# Wannier functions on a closed row of six quantum dots: limits and scaling

Bloch states label the electrons of a periodic structure by wave vector. Wannier functions label the same states by cell. This tutorial proves that Wannier functions are orthonormal and complete, then follows their shape as the orbital width and the number of cells change. The model is a row of $N=6$ equal gate-defined quantum dots, closed into a loop.

## 1. The result, with its conventions

Let $T$ shift a function by one cell of length $a$, $(Tf)(x)=f(x-a)$, with $T^N=1$ on the loop. Let the Hamiltonian commute with $T$ and have a complete set of eigenfunctions. These can be chosen as Bloch states $\psi_{n\theta}$ with band index $n$ and

$$T\psi_{n\theta}=e^{-i\theta}\psi_{n\theta},\qquad \theta=ka=\frac{2\pi j}{N},$$

where $j$ runs over $N$ consecutive integers. Normalise each state to one per cell, so that $\langle\psi_{n\theta}|\psi_{m\theta'}\rangle=N\delta_{nm}\delta_{\theta\theta'}$. The Wannier function of cell $l$ is

$$w_{nl}=\frac1N\sum_\theta e^{-i\theta l}\,\psi_{n\theta}.$$

**Translation.** Applying $T$ multiplies each term by $e^{-i\theta}$, so $Tw_{nl}=w_{n,l+1}$ and $w_{nl}(x)=w_{n0}(x-la)$.

**Orthonormality.** Inserting the Bloch norm gives

$$\langle w_{nl}|w_{ml'}\rangle=\frac{\delta_{nm}}{N}\sum_\theta e^{i\theta(l-l')}=\delta_{nm}\delta_{ll'}.$$

**Inversion.** The sum over cells, $\frac1N\sum_l e^{i(\theta-\theta')l}=\delta_{\theta\theta'}$, gives $\psi_{n\theta}=\sum_l e^{i\theta l}w_{nl}$.

**Completeness.** The same sum turns one projector into the other:

$$\sum_l|w_{nl}\rangle\langle w_{nl}|=\frac1N\sum_\theta|\psi_{n\theta}\rangle\langle\psi_{n\theta}|=P_n,\qquad \sum_nP_n=1.$$

One band spans its own subspace, and all bands together span the whole space.

For a three-dimensional crystal with cell volume $V$, the limit of infinitely many cells replaces $\frac1N\sum_{\mathbf k}$ by $\frac{V}{(2\pi)^3}\int_{BZ}d^3k$, and $N\delta_{\mathbf k\mathbf k'}$ by $\frac{(2\pi)^3}{V}\delta(\mathbf k-\mathbf k')$. Then

$$w_{n\mathbf R}(\mathbf r)=\frac{V}{(2\pi)^3}\int_{BZ}d^3k\;e^{-i\mathbf k\cdot\mathbf R}\psi_{n\mathbf k}(\mathbf r),$$

and the four statements keep their form with $\theta l\to\mathbf k\cdot\mathbf R$.

## 2. Dimensional analysis of the dot row

The weight $V\,d^3k/(2\pi)^3$ is dimensionless, so $w$ and $\psi$ share the dimension length$^{-3/2}$, or length$^{-1/2}$ along a row. Orthonormality contains no length or energy scale. Scales enter through the shape of $w$.

Give each dot one orbital: a Gaussian $(\pi\ell^2)^{-1/4}e^{-x^2/2\ell^2}$ along the row, repeated with period $Na$ to fit the loop, times a normalised transverse profile common to all dots. Call it $g_l$. Two Gaussians at distance $ma$ on an open line overlap by $s^{m^2}$, where

$$s=e^{-\rho^2/4},\qquad \rho=\frac a\ell .$$

The Bloch sum $\sum_l e^{i\theta l}g_l$ has squared norm $N\,S(\theta)$, with

$$S(\theta)=\sum_{m=-\infty}^{\infty}s^{m^2}e^{i\theta m}=\frac{2\sqrt\pi}{\rho}\sum_{n=-\infty}^{\infty}e^{-(\theta-2\pi n)^2/\rho^2}.$$

The second form follows from Poisson summation and shows $S>0$. Each $\theta$ occurs once in the span of the $N$ orbitals, so symmetry fixes the Bloch state up to a phase. With the phase chosen so that $\psi_\theta=S^{-1/2}\sum_l e^{i\theta l}g_l$,

$$w_0=\sum_l c_l\,g_l,\qquad c_l=\frac1N\sum_\theta\frac{e^{i\theta l}}{\sqrt{S(\theta)}} .$$

No energy appears. The shape depends on two pure numbers, $\rho$ and $N$.

Two measures describe it. The **home weight** is the share of $w_0$ along its own orbital. Since $\langle g_0|\psi_\theta\rangle=\sqrt S$ and $\langle g_0|g_0\rangle=\frac1N\sum_\theta S$,

$$F=\frac{|\langle g_0|w_0\rangle|^2}{\langle g_0|g_0\rangle}=\frac{\left(\frac1N\sum_\theta\sqrt S\right)^2}{\frac1N\sum_\theta S}.$$

Another phase choice $\psi_\theta\to e^{i\varphi(\theta)}\psi_\theta$ leaves orthonormality and $P_n$ unchanged. By the triangle inequality it cannot raise $F$.

The **captured weight** $\eta$ tests completeness. It is the share of a probe orbital, of the same width but centred midway between two dots, that lies in this one band.

## 3. Narrow orbitals: $\rho\gg1$

Here $s\ll1$ and $S=1+2s\cos\theta+O(s^4)$. Expand the square roots and average over $\theta$, using $\langle\cos^2\theta\rangle=\frac12$. For $N=6$,

$$c_0=1+\tfrac34s^2+\dots,\qquad c_{\pm1}=-\tfrac12s+\dots,\qquad F=1-\tfrac12s^2+\dots$$

The negative neighbour coefficients cancel the overlap: to first order $\langle w_0|w_1\rangle=s-\frac s2-\frac s2=0$. The amplitude error is first order in $s$, but the loss of home weight is second order.

For the probe, define $\tau(\theta)=\sum_m s^{(m-1/2)^2}e^{i\theta(m-1/2)}$. Projection on the Bloch states gives $\eta=\sum_\theta(\tau^2/S)\big/\sum_\theta S$. With $\tau\approx2s^{1/4}\cos(\theta/2)$,

$$\eta=2\sqrt s\,(1-s+\dots).$$

As $\rho\to\infty$ the band captures none of the probe. The missing weight lies in other bands, which is why completeness needs the sum over $n$.

## 4. Wide orbitals on a long row: $1/N\ll\rho\ll1$

In the Poisson form, $S$ is now a narrow Gaussian around $\theta=0$. For $N\to\infty$ the average of $\sqrt S$ is

$$\frac1{2\pi}\sqrt{\frac{2\sqrt\pi}{\rho}}\int_{-\infty}^{\infty}e^{-\theta^2/2\rho^2}d\theta=\frac{\sqrt\rho}{\pi^{1/4}},\qquad\text{so}\qquad F\to\frac{\rho}{\sqrt\pi}.$$

Two corrections follow.

**Zone edge, $N\to\infty$.** Near $\theta=\pi-u$ two Gaussians meet. The square root of their sum differs from the sum of their square roots, which was integrated above. The difference is concentrated at $u\sim\rho^2/\pi$, where $u^2/\rho^2$ can be dropped. With $t=\pi u/\rho^2$,

$$F=\frac{\rho}{\sqrt\pi}\left[1+\frac{2\sqrt2\,\rho J}{\pi^{3/2}}e^{-\pi^2/2\rho^2}+\dots\right],\qquad J=\int_0^\infty\!\left(\sqrt{2\cosh2t}-2\cosh t\right)dt,$$

and numerical integration gives $J=$ −0.847.

**Discrete sum, finite $N$.** The denominator of $F$ is $\sum_p s^{N^2p^2}=1+2e^{-N^2\rho^2/4}+\dots$, while the sum in the numerator changes at order $e^{-N^2\rho^2/2}$. Hence, up to edge terms of order $e^{-\pi^2/2\rho^2}$,

$$F=\frac{\rho}{\sqrt\pi}\left[1-2e^{-N^2\rho^2/4}+\dots\right].$$

## 5. Orbitals wider than the loop: $\rho\ll1/N$

Now $\theta=0$ dominates both sums, and its neighbours $\theta=\pm2\pi/N$ give the first correction:

$$F=\frac1N\left[1+4e^{-2\pi^2/N^2\rho^2}+\dots\right].$$

All $N$ orbitals become nearly equal, and each Wannier function keeps the share $1/N$ of them. Orthonormality survives through growing coefficients. The smallest $S$ is $S(\pi)\approx(4\sqrt\pi/\rho)\,e^{-\pi^2/\rho^2}$, so for $N=6$

$$c_0=\frac{1}{6\sqrt{S(\pi)}}\left[1+2\sqrt2\,e^{-5\pi^2/18\rho^2}+\dots\right].$$

The correction comes from $\theta=\pm2\pi/3$. A function of norm one is thus built as a difference of large terms.

The probe is captured almost fully. Its Poisson form carries a factor $(-1)^n$, so $\tau(\pi)=0$ and the state at $\theta=\pi$ is the main loss:

$$1-\eta=2e^{-\pi^2/\rho^2}\left[1-2e^{-\pi^2/9\rho^2}+\dots\right]\qquad(N=6).$$

## 6. From six $k$ points to the integral

Let $c_l^\infty$ be the coefficients of the infinite row, where the sum over $\theta$ is an integral. They are the Fourier coefficients of $S^{-1/2}$. Sampling at $N$ points folds them:

$$c_l=\sum_{p=-\infty}^{\infty}c^\infty_{l+pN},\qquad c_0-c_0^\infty\approx2c_N^\infty .$$

Their decay follows from the zeros of $S$ at complex $\theta$. The Jacobi triple product, with $z=e^{i\theta}$, reads

$$S=\prod_{n\ge1}(1-s^{2n})(1+s^{2n-1}z)(1+s^{2n-1}/z).$$

The zero at $z=-1/s$ makes $S^{-1/2}$ singular as $(1+sz)^{-1/2}$, whose coefficients approach $(-s)^l/\sqrt{\pi l}$. Evaluating the other factors at that point gives, for large $l$,

$$c_l^\infty\approx\frac{(-s)^l}{\sqrt{\pi l}}\prod_{n\ge1}(1-s^{2n})^{-3/2}.$$

The discrete sum therefore converges exponentially in $N$ at fixed $\rho$. The factor $s^N$ falls to $1/e$ at $N=4/\rho^2$.

## 7. Crossovers and numbers

Equating neighbouring leading forms of $F$ locates the crossovers:

- $1=\rho/\sqrt\pi$ gives $\ell=a/\sqrt\pi$.
- $\rho/\sqrt\pi=1/N$ gives $\ell=Na/\sqrt\pi$.

The first compares the orbital with the cell, the second with the loop. For an assumed dot spacing $a=$ 60 nm and $N=$ 6, they lie at 33.9 nm and 203 nm. Three assumed widths sample the three regimes:

| $\ell$ (nm) | $\rho$ | regime | $F$, six-point sum | $F$, leading form with correction |
|---|---|---|---|---|
| 20 | 3 | narrow | 0.9944 | 0.9944 |
| 75 | 0.800 | wide, inside loop | 0.4484 | 0.4485 |
| 300 | 0.200 | wider than loop | 0.1667 | 0.1667 |

The largest relative difference between the last two columns is 2.0 × 10⁻⁴.

Equating neighbouring leading forms of $F$ means finding where their lines cross, at $\ell=$ 33.9 nm and 203 nm. The plot shows these forms, $1$, $\rho/\sqrt\pi$ and $1/N$, together with the six-point sum for $F$ against $\ell$, at fixed $a=$ 60 nm and $N=$ 6. The sum follows each form in turn and passes smoothly from one to the next around the crossings.

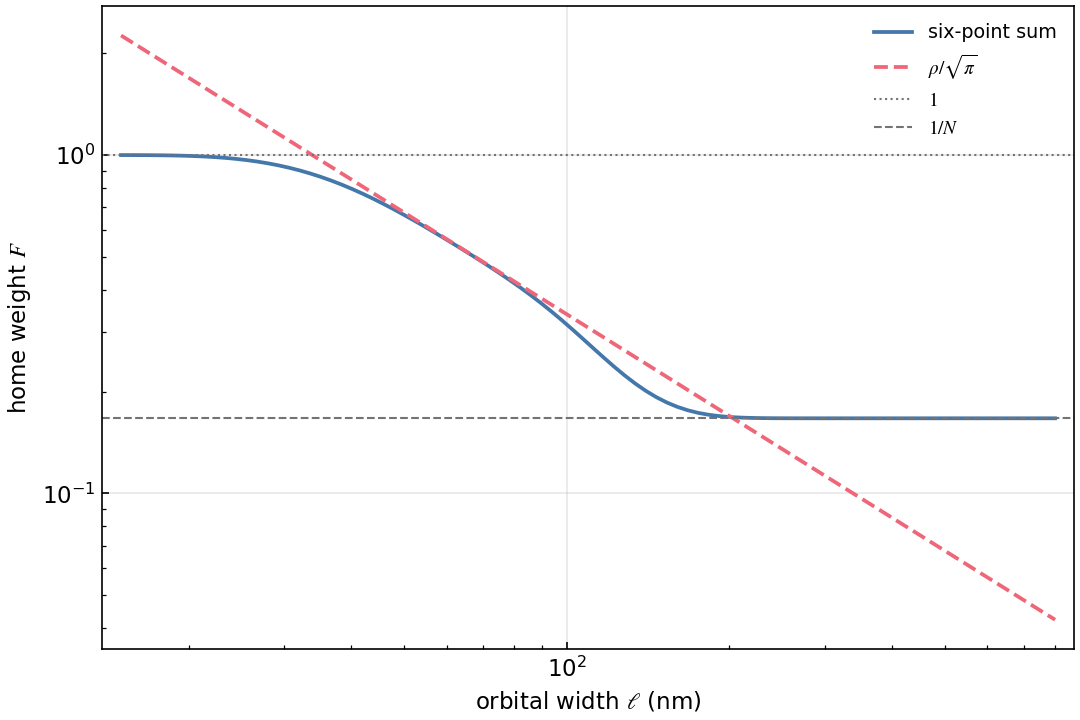

The other quantities of the model are:

- **Overlap.** At $\ell=$ 20 nm, $s=$ 0.105 and the neighbour coefficient is $c_1=$ −0.0538.
- **Discrete sum.** At the same width, the estimate $2c_6^\infty$ for the change of $c_0$ between six $k$ points and the integral is 6.4 × 10⁻⁷.
- **Completeness.** At $\ell=$ 20 nm the single band captures $\eta=$ 0.592 of the midway probe. At $\ell=$ 75 nm it misses 2.9 × 10⁻⁷.
- **Coefficient growth.** At $\ell=$ 75 nm the home coefficient is $c_0=$ 130, although $w_0$ has norm one.

These numbers belong to the Gaussian model with its assumed lengths. The orthonormality and completeness relations of Section 1 hold at every $\rho$ and $N$ under the premises stated there; what changes across the regimes is how far each Wannier function resembles the orbital of its own dot.